**Model.** Energies $E$ are measured from the neutral molecule's $v=0$ level, and $\omega$, $\kappa$, $\Gamma$ are energies. The neutral oscillator is $\omega a^\dagger a$, the resonance has $H=\varepsilon+\omega a^\dagger a+\kappa x$ with $x=a+a^\dagger$ and $\kappa\neq0$, and there is no background scattering. The assumption examined is that $\Gamma$ does not depend on $x$.

### (a) Where the assumption enters

Let $V(x)$ be the real coupling to energy-normalised electron states, independent of electron energy. With the energy integral taken symmetrically over an unbounded band, elimination of the continuum adds $-i\pi V^2=-i\Gamma/2$ to $H$, so $\Gamma(x)=2\pi V(x)^2$. For an open channel,

$$T_v=\langle v|V\,\frac{1}{E-H+i\Gamma(x)/2}\,V|0\rangle,\qquad \sigma_v=C(E)\,|T_v|^2 .$$

Constant $\Gamma$ is used twice: $V=V_0$ leaves the matrix element as a factor, and the width becomes a number. With $z=E-\varepsilon+i\Gamma_0/2$ and $G=(z-\omega a^\dagger a-\kappa x)^{-1}$, this gives $T_v=V_0^2M_v$, where $M_v=\langle v|G|0\rangle$. The shift $b=a+\kappa/\omega$ diagonalises $H$, with levels $\varepsilon-\kappa^2/\omega+n\omega$. Hence, with $S=(\kappa/\omega)^2$,

$$M_0=e^{-S}\sum_{n=0}^\infty\frac{S^n}{n!}\,\frac{1}{z+\kappa^2/\omega-n\omega}.$$

### (b) First correction

Put $V=V_0(1+\lambda x)$. Then $\Gamma=\Gamma_0(1+2\lambda x)+O(\lambda^2)$, and to first order

$$\frac{\delta T_v}{V_0^2}=\lambda\langle v|\,xG+Gx-i\Gamma_0\,GxG\,|0\rangle .$$

The three terms follow from $M_v$:

- $\langle v|G^{-1}G|0\rangle=\delta_{v0}$ gives $\kappa\langle v|xG|0\rangle=(z-v\omega)M_v-\delta_{v0}$.
- $\langle v|GG^{-1}|0\rangle=\delta_{v0}$ gives $\kappa\langle v|Gx|0\rangle=zM_v-\delta_{v0}$.
- Differentiating the inverse gives $GxG=\partial G/\partial\kappa$ at fixed $z$ and $\omega$.

For $v\ge1$ and $M_v\neq0$, the first-order change $\delta\sigma_v/\sigma_v=2\,\mathrm{Re}(\delta T_v/T_v)$ becomes

$$\boxed{\frac{\delta\sigma_v}{\sigma_v}=2\lambda\left[\frac{2(E-\varepsilon)-v\omega}{\kappa}+\Gamma_0\,\mathrm{Im}\,\frac{\partial\ln M_v}{\partial\kappa}\right]}$$

### (c) Size for assumed parameters

Assumed parameters are $\omega=$ 0.3 eV, $\Gamma_0=$ 0.4 eV, $\kappa=$ 0.35 eV and $\lambda=$ 0.05. The energy is chosen as $E-\varepsilon=$ 0.1 eV. Thus $\Gamma_0/\omega=$ 1.33 and $S=$ 1.36.

The first relation in (b), with $x$ written out, supplies the amplitudes from $M_0$:

$$M_1=\frac{zM_0-1}{\kappa},\qquad M_2=\frac{(z-\omega)M_1-\kappa M_0}{\sqrt2\,\kappa}.$$

Inserting them and their $\kappa$-derivatives into the boxed formula gives:

- for $v=1$, $\delta\sigma_1/\sigma_1=$ 4.7 %;
- for $v=2$, $\delta\sigma_2/\sigma_2=$ -12.1 %.

Without expansion in $\lambda$, that is with $\Gamma=\Gamma_0(1+\lambda x)^2$ and a basis of 30 oscillator states, the changes are 8.4 % and -13.4 %.

To first order, the coordinate dependence raises $\sigma_1$ and lowers $\sigma_2$ at this energy and for these parameters. The ratio $\sigma_2/\sigma_1$ then changes by -16.8 %.

The plot below shows the first-order changes against $E-\varepsilon$ for open channels, with $\omega=$ 0.3 eV, $\Gamma_0=$ 0.4 eV, $\kappa=$ 0.35 eV and $\lambda=$ 0.05 held fixed. For $v=2$ the change is negative at the marked energy but positive at the upper end of the range, so the sign of the correction depends on the electron energy.

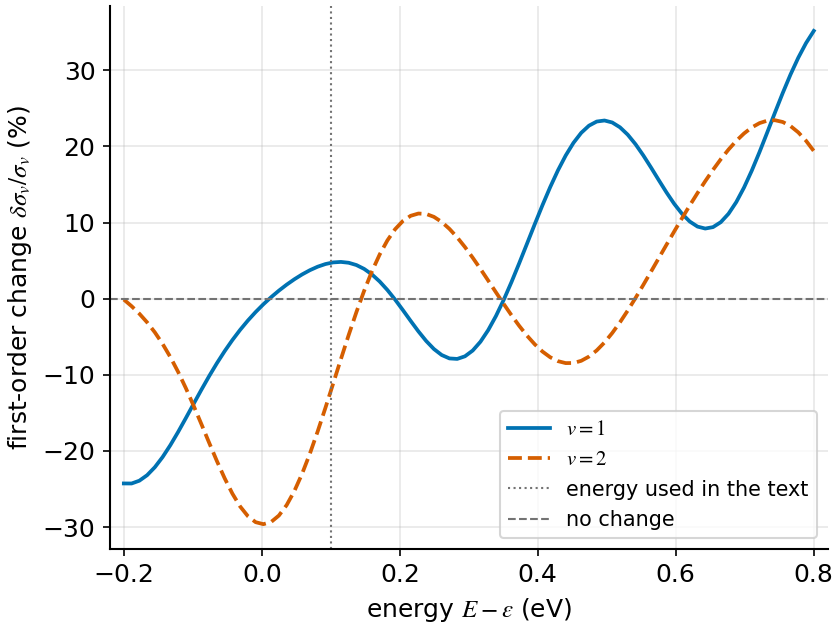

